# Choosing a dipole model and a number of passes for F₂

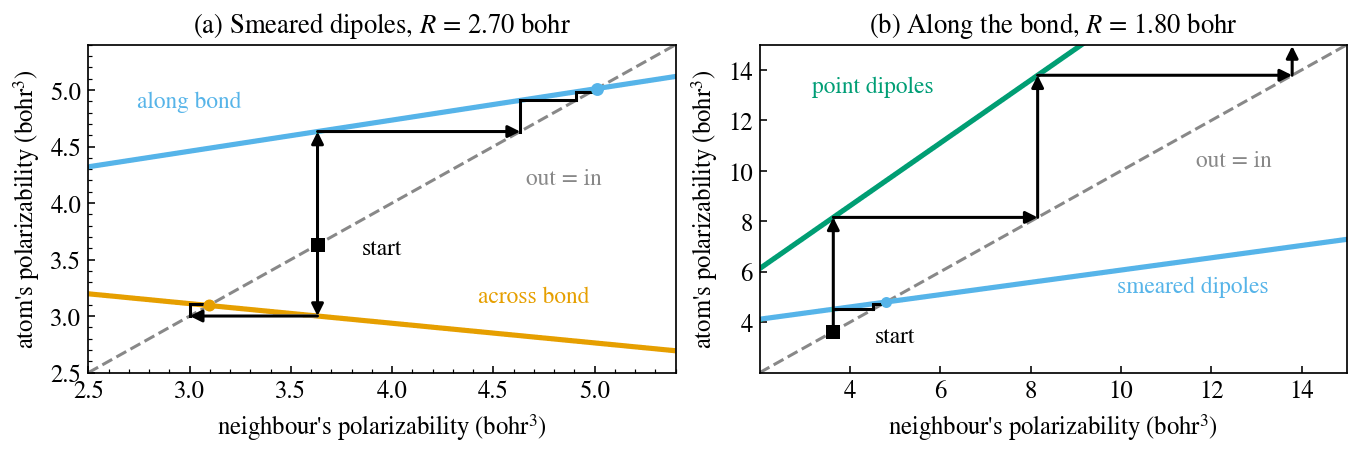

**The need.** A code finds each atom's screened polarizability in F₂ by repeated substitution. Choose point or Gaussian-smeared dipoles, and the smallest fixed number of passes that brings the result within 0.05 bohr³ of self-consistency. The choice must serve both field directions at $R = 2.70$ bohr, near the bond length, and the bond direction at a compressed 1.80 bohr.

**1. What one pass does.** Each pass computes

$$a_{\text{new}} = \alpha + q\,a_{\text{old}},$$

where $\alpha$ is the atom's polarizability without its neighbour (the black square) and $q$ is the slope of a coloured line. Move vertically to the line, then horizontally to the dashed diagonal: the atoms are identical, so the output becomes the neighbour's next value. Self-consistency is the crossing with the diagonal.

**2. Slope sets the speed.** In panel (a), the light-blue line rises by about 0.8 over a width of 2.9, so $q \approx 0.28$. Each pass multiplies the remaining error by this factor. The square starts about 1.4 bohr³ below the light-blue dot, which leaves

- after two passes: $1.4 \times 0.28^2 \approx 0.11$ bohr³
- after three passes: $1.4 \times 0.28^3 \approx 0.03$ bohr³

**3. Sign sets the route.** Follow the orange path: its first landing on the diagonal lies on the other side of the dot from the square. A negative slope reverses the error at each pass, so successive values bracket the answer. This line is also less steep, so the bond direction decides the count.

**4. Compression decides the model.** In panel (b), compare the two coloured lines with the diagonal. The teal steps grow, because the point-dipole slope is above 1. A direct linear solver would not rescue this model: extended to the left, the teal line meets the diagonal at a negative polarizability. With this $\alpha$, point dipoles fail in this way below $(2\alpha)^{1/3} \approx 1.94$ bohr.

The smeared line rises by about 3.2 over a width of 13, giving $q \approx 0.24$. That is smaller than at 2.70 bohr, although the atoms are closer: overlap of the Gaussian clouds has weakened their coupling along the bond. Starting about 1.2 bohr³ from its dot, the error after three passes is $1.2 \times 0.24^3 \approx 0.02$ bohr³.

**Choice: smeared dipoles, three passes.** The largest remaining error is about 0.03 bohr³, a margin of 0.02 bohr³ below the tolerance. Two passes would miss it by a factor of two.

This tolerance controls the solver, not the model. At 2.70 bohr, the converged smeared model lies 21% below a direct PBE calculation along the bond in the same, not fully converged, basis. Further passes cannot reduce that difference.